# Planar tip-induced band bending in depletion

## 1. Model and conventions

A metal tip faces an n-type semiconductor across a vacuum gap. Both surfaces are treated as parallel planes of unlimited extent, so all averaged fields depend on one coordinate $z$.

- Tip surface: $z=-s$. Gap: $-s<z<0$. Semiconductor: $z>0$.
- $q>0$ is the elementary charge; an electron has charge $-q$.
- $N$ is the density of ionised donors, uniform in the semiconductor.
- $\varepsilon_s=\varepsilon_r\varepsilon_0$ is the absolute static permittivity of the semiconductor.
- $V$ is the sample bias, measured relative to the tip. Positive $V$ lowers the electron energies of the sample relative to those of the tip.
- $\psi(z)$ is the upward band bending in volts. The conduction-band edge is $E_c(z)=E_{c,\text{bulk}}+q\psi(z)$, with $\psi=0$ in the neutral bulk.
- $V_s=\psi(0)$ is the surface band bending.

**Premises**

1. *Depletion.* For $0<z<W$ there are no mobile carriers and the charge density is $+qN$. For $z>W$ the semiconductor is neutral and free of field.
2. *No interface charge.* The semiconductor surface carries no net trapped or free sheet charge.
3. *No charge in the gap.* The tunnelling current contributes no space charge and no voltage drop in the bulk.
4. *Fixed surface dipoles.* Dipoles at either surface are included in the work functions and do not change with field.
5. *Metallic tip.* The potential drop inside the tip is zero.

Wanted: $V_s$ as a function of gap width, doping and the total potential difference.

## 2. Energy balance: the meaning of $U$

Let $E_{F,t}$ and $E_{F,s}$ be the Fermi levels of tip and sample bulk. By the definition of the sample bias,

$$E_{F,t}-E_{F,s}=qV .$$

The vacuum level just outside the tip is

$$E_{\text{vac},t}=E_{F,t}+\Phi_t ,$$

with tip work function $\Phi_t$.

On the sample side, let $\chi$ be the energy from the surface conduction-band edge to the vacuum level just outside. It includes the dipole of the surface termination. Let $\xi=E_{c,\text{bulk}}-E_{F,s}$. Then

$$E_{\text{vac},s}=E_c(0)+\chi=E_{F,s}+\xi+\chi+qV_s .$$

The combination $\Phi_s=\xi+\chi$ is the work function of the sample at flat bands, so

$$E_{\text{vac},s}=E_{F,s}+\Phi_s+qV_s .$$

Define the gap voltage $V_g$ as the electrostatic potential just outside the sample minus that just outside the tip. Electron energy varies as $-q$ times potential, hence

$$qV_g=E_{\text{vac},t}-E_{\text{vac},s}=qV+\Phi_t-\Phi_s-qV_s .$$

Collect the two voltage drops on one side:

$$\boxed{V_s+V_g=U,\qquad U=V+\frac{\Phi_t-\Phi_s}{q}}\tag{1}$$

$U$ is the bias plus the contact potential difference. Zero bias gives flat bands if the two work functions $\Phi_t$ and $\Phi_s$ are equal.

## 3. Potential in the depleted layer

The electrostatic potential in the semiconductor is $-\psi$ up to a constant. Poisson's equation with charge density $qN$ therefore reads

$$\frac{d^2\psi}{dz^2}=\frac{qN}{\varepsilon_s},\qquad 0<z<W .$$

The neutral bulk has no field, and no sheet charge sits at $z=W$. Thus $\psi'(W)=0$. One integration from $z$ to $W$ gives

$$\psi'(z)=-\frac{qN}{\varepsilon_s}(W-z).$$

The potential is continuous at $W$, so $\psi(W)=0$. A second integration gives

$$\psi(z)=\frac{qN}{2\varepsilon_s}(W-z)^2 .\tag{2}$$

At the surface,

$$V_s=\frac{qNW^2}{2\varepsilon_s},\qquad W=\sqrt{\frac{2\varepsilon_sV_s}{qN}} .\tag{3}$$

The positive root is taken because $W$ is a width.

## 4. Voltage across the gap

The electric field is minus the gradient of the potential $-\psi$, so $E_z=\psi'$. Just inside the semiconductor,

$$E_z(0^+)=-\frac{qNW}{\varepsilon_s}.$$

The minus sign means that the field points from the positive donors towards the tip.

With no free or trapped sheet charge at $z=0$, the normal displacement is continuous:

$$\varepsilon_0E_{\text{gap}}=\varepsilon_sE_z(0^+)
\quad\Rightarrow\quad
E_{\text{gap}}=-\frac{qNW}{\varepsilon_0}.$$

The gap holds no charge, so this field is uniform. Its voltage is

$$V_g=-\int_{-s}^{0}E_{\text{gap}}\,dz=\frac{qNWs}{\varepsilon_0}.\tag{4}$$

Insert $W$ from (3):

$$V_g=\frac{qNs}{\varepsilon_0}\sqrt{\frac{2\varepsilon_sV_s}{qN}}
=\frac{s\sqrt{2qN\varepsilon_s}}{\varepsilon_0}\sqrt{V_s}.$$

Define

$$b=\frac{s\sqrt{2qN\varepsilon_s}}{\varepsilon_0}.\tag{5}$$

Then $V_g=b\sqrt{V_s}$. Since $V_g$ and $V_s$ are voltages, $b$ has the unit $\mathrm{V}^{1/2}$ and $b^2$ is a voltage.

## 5. Solving for the surface band bending

Equation (1) becomes

$$V_s+b\sqrt{V_s}=U .\tag{6}$$

Set $y=\sqrt{V_s}\ge0$:

$$y^2+by-U=0 .$$

Complete the square:

$$\left(y+\frac b2\right)^2=U+\frac{b^2}{4}.$$

For $U>0$ the product of the two roots is $-U<0$. One root is positive and the other negative; the condition $y\ge0$ selects

$$y=\sqrt{U+\frac{b^2}{4}}-\frac b2 .$$

Squaring gives the result:

$$\boxed{V_s=\left[\sqrt{U+\frac{b^2}{4}}-\frac b2\right]^2,\qquad
b=\frac{s\sqrt{2qN\varepsilon_s}}{\varepsilon_0}}\tag{7}$$

At $U=0$ the formula gives flat bands, $V_s=0$. For $U<0$, equation (6) has no solution with $V_s\ge0$, because its left side cannot be negative. The depletion solution therefore requires $U>0$.

## 6. Equivalent forms

**Without a difference of roots.** Multiply and divide $y$ by $\sqrt{U+b^2/4}+b/2$. The numerator becomes $U$:

$$V_s=\frac{U^2}{\left[\sqrt{U+b^2/4}+b/2\right]^2}.\tag{8}$$

The denominator grows with $b$. At fixed $U>0$, the band bending therefore falls when $s$, $N$ or $\varepsilon_s$ rises.

**In terms of lengths.** Put (3) and (4) into (1):

$$\frac{qNW^2}{2\varepsilon_s}+\frac{qNWs}{\varepsilon_0}=U .$$

Multiply by $2\varepsilon_s/(qN)$ and define

$$s_e=\varepsilon_rs,\qquad W_0=\sqrt{\frac{2\varepsilon_sU}{qN}} .$$

This gives $W^2+2s_eW=W_0^2$, whose positive solution is

$$W=\sqrt{s_e^2+W_0^2}-s_e .\tag{9}$$

$W_0$ is the depletion width for zero gap. The gap enters as a length $\varepsilon_rs$, which is to be compared with $W_0$.

From (3) and the definition of $W_0$, the fraction of $U$ that falls in the semiconductor is

$$\frac{V_s}{U}=\left(\frac{W}{W_0}\right)^2 .$$

## 7. Limits and response to bias

**Gap-dominated limit.** For $U\ll b^2$, both terms in the bracket of (8) tend to $b/2$. Hence

$$V_s\to\frac{U^2}{b^2}=\frac{\varepsilon_0^2U^2}{2qN\varepsilon_ss^2}.$$

The band bending is quadratic in $U$. The gap field tends to $U/s$ in magnitude, and the donor charge follows this field linearly; equation (3) then squares it.

**Semiconductor-dominated limit.** For $U\gg b^2$, the bracket in (8) tends to $\sqrt U$. Hence $V_s/U\to1$.

**Equal division.** $V_s=V_g$ requires $V_s=b\sqrt{V_s}$. For non-zero bending this means $V_s=b^2$ and $U=2b^2$. If $0<U<2b^2$, then $V_s<b^2$, so $\sqrt{V_s}<b$ and the gap takes the larger part of $U$.

**Differential response.** Differentiate (6) with respect to $U$ at fixed $b$:

$$\frac{dV_s}{dU}\left(1+\frac{b}{2\sqrt{V_s}}\right)=1
\quad\Rightarrow\quad
\frac{dV_s}{dU}=\frac{1}{1+b/(2\sqrt{V_s})}.\tag{10}$$

With fixed work functions, $dU=dV$. Equation (10) is then also the change of band bending per change of sample bias.

The same result follows from charge. The donor charge per area is $Q=qNW$. From the length form of the voltage balance,

$$\frac{dU}{dQ}=\frac{1}{qN}\frac{dU}{dW}=\frac{W}{\varepsilon_s}+\frac{s}{\varepsilon_0}.$$

These terms are the inverse capacitances per area of the depleted layer and the gap. The layer's share of a small voltage step is

$$\frac{dV_s}{dU}=\frac{W/\varepsilon_s}{W/\varepsilon_s+s/\varepsilon_0}.$$

By (3) and (5), $\varepsilon_ss/(\varepsilon_0W)=b/(2\sqrt{V_s})$, which reproduces (10).

## 8. Carrier test for the depletion premise

Let the electrons in the semiconductor be in equilibrium with $E_{F,s}$ at temperature $T$, and let the density of states shift rigidly with the band edge. At energy $\epsilon$ above the local edge, set

$$t=e^{(\epsilon+\xi)/k_BT},\qquad A=e^{q\psi/k_BT}.$$

Bending by $\psi>0$ multiplies the occupation of such a state by

$$r(t)=\frac{1+t}{1+At},\qquad
\frac{dr}{dt}=\frac{1-A}{(1+At)^2}<0 .$$

The factor is largest at the band edge, $\epsilon=0$. The electron density $n$ is a sum over these states, and neutrality gives $n=N$ in the bulk. Therefore

$$\frac{n(0)}{N}\le
\frac{1+e^{\xi/k_BT}}{1+e^{(\xi+qV_s)/k_BT}} .\tag{11}$$

Also $r(t)>1/A$, so $n/N>e^{-q\psi/k_BT}$. Where $q\psi<k_BT$, more than the fraction $1/e$ of the electrons remains. By (2), $\psi=V_s(1-z/W)^2$; this region occupies the fraction

$$\eta=\sqrt{\frac{k_BT}{qV_s}}\tag{12}$$

of the layer next to $z=W$, provided $qV_s>k_BT$. The sharp depletion edge is thus a premise of (7), not a consequence of the equilibrium statistics.

For holes, let $E_g$ be the band gap. The surface valence-band edge lies below $E_{F,s}$ by

$$\Delta_v=E_g-\xi-qV_s .\tag{13}$$

If holes share the sample Fermi level, a state at this edge is empty with probability $1/(1+e^{\Delta_v/k_BT})$. Deeper valence states have a smaller probability of being empty.

## 9. Numerical illustration: hydrogen-terminated n-Si(100)

The surface is modelled as free of net interface charge, and all donors are taken as ionised.

**Inputs**

- Doping: $N$ = 10¹⁹ cm$^{-3}$.
- Temperature: $T$ = 300 K.
- Gap width: $s$ = 1 nm.
- Sample bias: $V$ = +1 V.
- Contact potential difference, assumed: $(\Phi_t-\Phi_s)/q$ = 0.3 V.
- Bulk Fermi-level offset, assumed: $\xi$ = 0.03 eV.
- Static dielectric constant of Si: $\varepsilon_r$ = 11.7 (compiled value, Ioffe Institute).
- Band gap of Si: $E_g$ = 1.12 eV (compiled value, Wing 2021).

**Step 1: total potential difference.** Equation (1) gives $U$ = 1.30 V.

**Step 2: gap parameter.** Equation (5) gives $b^2$ = 4.23 V. Here $U<2b^2$, so the gap takes the larger part of the voltage.

**Step 3: band bending.** Equation (7) gives

$V_s$ = **0.257 V**, upwards.

Step 3 evaluates equation (7) at one gap width, marked by the vertical line; the curves show $V_s$ against $s$ for three dopings, with $U$ = 1.30 V and $\varepsilon_r$ = 11.7 held fixed. The band bending falls as the gap widens, and at each gap width it is smaller for higher doping.

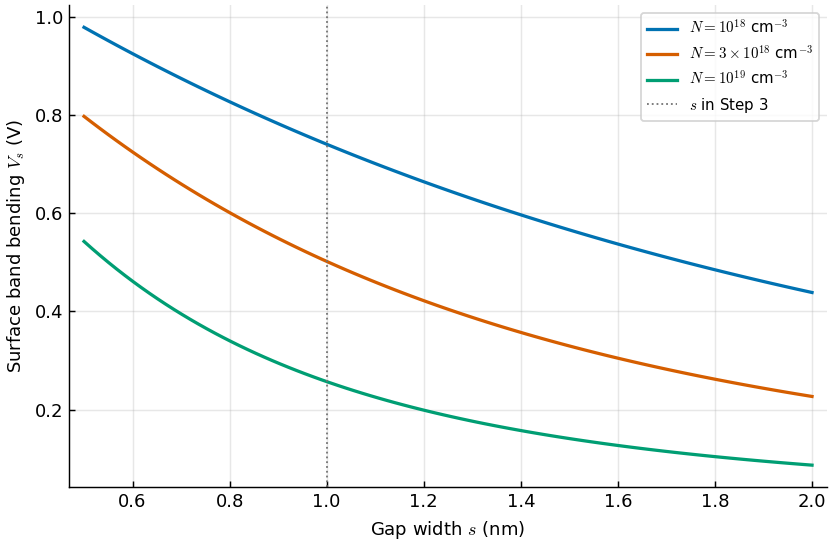

**Step 4: remaining quantities.**

| Quantity | Value |
|---|---:|
| Gap voltage $V_g$ | 1.04 V |
| Semiconductor share $V_s/U$ | 19.8 % |
| Depletion width $W$ | 5.76 nm |
| Zero-gap width $W_0$ | 13.0 nm |
| Equivalent gap length $s_e$ | 11.7 nm |
| Differential response $dV_s/dU$ | 0.330 |

**Step 5: carriers.** Equation (11) bounds the surface electron density by $n(0)/N\le$ 6.34 × 10⁻⁵. Equation (13) places the surface valence-band edge 0.833 eV below the sample Fermi level; the probability of an empty state there is 1.01 × 10⁻¹⁴. The surface is depleted of electrons and its valence edge is not inverted in this model. By (12), the region with $q\psi<k_BT$ takes up the fraction $\eta$ = 0.317 of the depletion width.

For the assumed contact potential difference, a total of 1.30 V across tip and sample thus bends the silicon bands by 0.257 V at the surface, while 1.04 V falls across the vacuum gap.